How electron temperature steers the first break of SF₆

An electron that strikes SF₆ can break it in two ways in the model studied here:

Channel 1: e + SF₆ → SF₅ + F + e
Channel 2: e + SF₆ → SF₄ + 2F + e

Let k₁ and k₂ be the rate coefficients of the two channels, and let R = k₁/k₂ be their branching ratio.

THE QUESTION

Start from an electron temperature Tₑ = 3 eV and make one change at a time. Does R rise, fall or stay, and by how much?

(a) Tₑ rises by 0.1 eV.
(b) Tₑ rises by 1 eV.
(c) Tₑ falls by 1 eV.
(d) The electron density doubles at fixed Tₑ.
(e) Both thresholds fall by the same δ = 0.3 eV.
(f) The threshold of channel 2 alone falls by δ.

PREMISES AND CONVENTIONS

Tₑ means Boltzmann's constant times the temperature, so it is an energy. The electrons are Maxwellian and the molecules are at rest. The cross section of channel i has the line-of-centres form

σᵢ(E) = σᵢ (1 − Eᵢ/E) for E > Eᵢ, and zero below Eᵢ.

Here E is the electron energy, Eᵢ the threshold, and the constant σᵢ the limit of the cross section at high energy. The model uses these assumed parameters:

E₁ = 10 eV, E₂ = 12.5 eV
σ₁ = 2 × 10⁻¹⁶ cm², σ₂ = 10⁻¹⁶ cm²

The threshold gap is ΔE = E₂ − E₁ = 2.5 eV. All numerical results below belong to this model. Fluorine is counted from these two collisions of SF₆ alone; later collisions of SF₅ and SF₄ are left out of the count.

STEP 1. REASON BEFORE CALCULATING

Pause and predict: when Tₑ rises, which channel grows by the larger factor?

The rate coefficient is the average of cross section times speed. Speed contributes a factor √E, and so does the Maxwellian energy distribution. Together they multiply the cross section by E, which gives

E σᵢ(E) = σᵢ (E − Eᵢ).

This depends on the energy above threshold alone. Apart from the constants σᵢ, the two channels therefore differ in one respect: channel 2 starts higher on the Boltzmann factor exp(−E/Tₑ), by the gap ΔE. Its penalty relative to channel 1 is exp(−ΔE/Tₑ). A higher Tₑ eases that penalty, so channel 2 gains more and R falls.

STEP 2. TURN THE REASONING INTO A FORMULA

With electron mass m, the speed is √(2E/m), and the normalised energy distribution is

f(E) = (2/√π) Tₑ^(−3/2) √E exp(−E/Tₑ).

The average becomes

kᵢ = √(8/(πm)) Tₑ^(−3/2) σᵢ ∫ (E − Eᵢ) exp(−E/Tₑ) dE, from Eᵢ to ∞.

Substituting E = Eᵢ + x turns the integral into exp(−Eᵢ/Tₑ) ∫ x exp(−x/Tₑ) dx from 0 to ∞, which equals Tₑ² exp(−Eᵢ/Tₑ). Hence

kᵢ = σᵢ √(8Tₑ/(πm)) exp(−Eᵢ/Tₑ).

The square root is common to both channels and cancels in the ratio:

R = (σ₁/σ₂) exp(ΔE/Tₑ).

Taking the logarithm and differentiating at fixed σᵢ and Eᵢ gives the relative change of R per unit of Tₑ:

(1/R) dR/dTₑ = −ΔE/Tₑ².

For a finite step from Tₑ to Tₑ′, the formula for R gives

R′/R = exp[ΔE (1/Tₑ′ − 1/Tₑ)].

At the starting point, R = 4.60, and the relative slope is −0.278 per eV.

STEP 3. CHANGE THE ELECTRON TEMPERATURE

(a) A small rise

Pause and predict: multiply the slope by the step. What percentage do you get?

The slope predicts a fall of 2.78%. The finite-step formula gives R = 4.48, a fall of 2.65%.

(b) and (c) Equal large steps up and down

Pause and predict: will the rise and the fall of Tₑ change R by equal percentages?

The starting slope would give 27.8% in either direction. But the size of the slope, ΔE/Tₑ², shrinks as Tₑ rises and grows as Tₑ falls. The upward step must therefore do less than the starting slope suggests, and the downward step more.

The calculation confirms both predictions:

Tₑ = 4 eV: R = 3.74, a fall of 18.8%.
Tₑ = 2 eV: R = 6.98, a rise of 51.7%.

There is also a floor. Since ΔE is positive, exp(ΔE/Tₑ) stays above 1 at every finite Tₑ. Heating the electrons brings R towards σ₁/σ₂ = 2.0 from above, but cannot bring it below that value.

How far from the starting point can the starting slope be trusted? The plot shows R against Tₑ at fixed ΔE = 2.5 eV and σ₁/σ₂ = 2.0, together with the straight line that has the starting slope at Tₑ = 3 eV. The two agree close to the start, but the curve bends above the line on both sides and levels off towards the floor, while the line cuts through it.

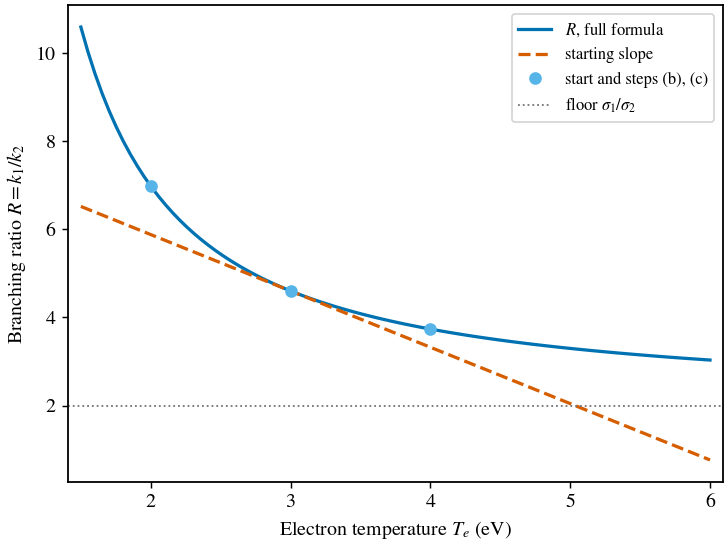

STEP 4. CHANGE SOMETHING ELSE

(d) Twice the electron density

Pause and predict: more electrons cause more collisions. Does the branching follow?

Each channel has the event rate nₑ n kᵢ per unit volume, where nₑ is the electron density and n the SF₆ density. At fixed Tₑ and n, doubling nₑ doubles both event rates. Their ratio remains R = 4.60, so the change is zero.

(e) Both thresholds lower by δ

Pause and predict: both reactions become easier. Which one benefits more?

Neither does. The gap ΔE is unchanged, so R is unchanged. Each rate coefficient is multiplied by the same factor exp(δ/Tₑ) = 1.11.

(f) Only E₂ lower by δ

Pause and predict: use the new gap, ΔE − δ, to find the sign first.

Channel 2 becomes easier while channel 1 stays as it was, so R falls. The factor is exp(−δ/Tₑ), which gives R = 4.16, a fall of 9.52%.

STEP 5. FOLLOW THE FLUORINE

Pause and predict: R falls when Tₑ rises. Does channel 1 then produce less fluorine?

Differentiate the logarithm of kᵢ:

(1/kᵢ) dkᵢ/dTₑ = 1/(2Tₑ) + Eᵢ/Tₑ².

Both terms are positive, so both channels speed up. At fixed nₑ and n, channel 1 produces more fluorine, although its share of the events falls.

Now count atoms. Channel 1 releases one F and channel 2 releases two, so the mean number of F atoms per dissociation event is

Y = (k₁ + 2k₂)/(k₁ + k₂) = 1 + 1/(1 + R).

A smaller R means a larger Y. In change (b), Y goes from 1.179 to 1.211, a rise of 2.77%. The total fluorine production rate, nₑ n (k₁ + 2k₂), grows by a factor of 2.84 at fixed nₑ and n. Most of that growth comes from more frequent dissociation, since the number of events alone grows by a factor of 2.77.

CHECK YOUR PREDICTIONS

(a) Tₑ up by 0.1 eV: R falls to 4.48.
(b) Tₑ up by 1 eV: R falls to 3.74.
(c) Tₑ down by 1 eV: R rises to 6.98.
(d) Electron density doubled: R stays at 4.60.
(e) Both thresholds down by 0.3 eV: R stays at 4.60.
(f) E₂ alone down by 0.3 eV: R falls to 4.16.

Under the stated premises, the branching responds to three quantities: the ratio σ₁/σ₂, the gap ΔE and the electron temperature Tₑ. A change that leaves all three alone can alter how often SF₆ breaks, but it leaves the ratio of the two outcomes as it was.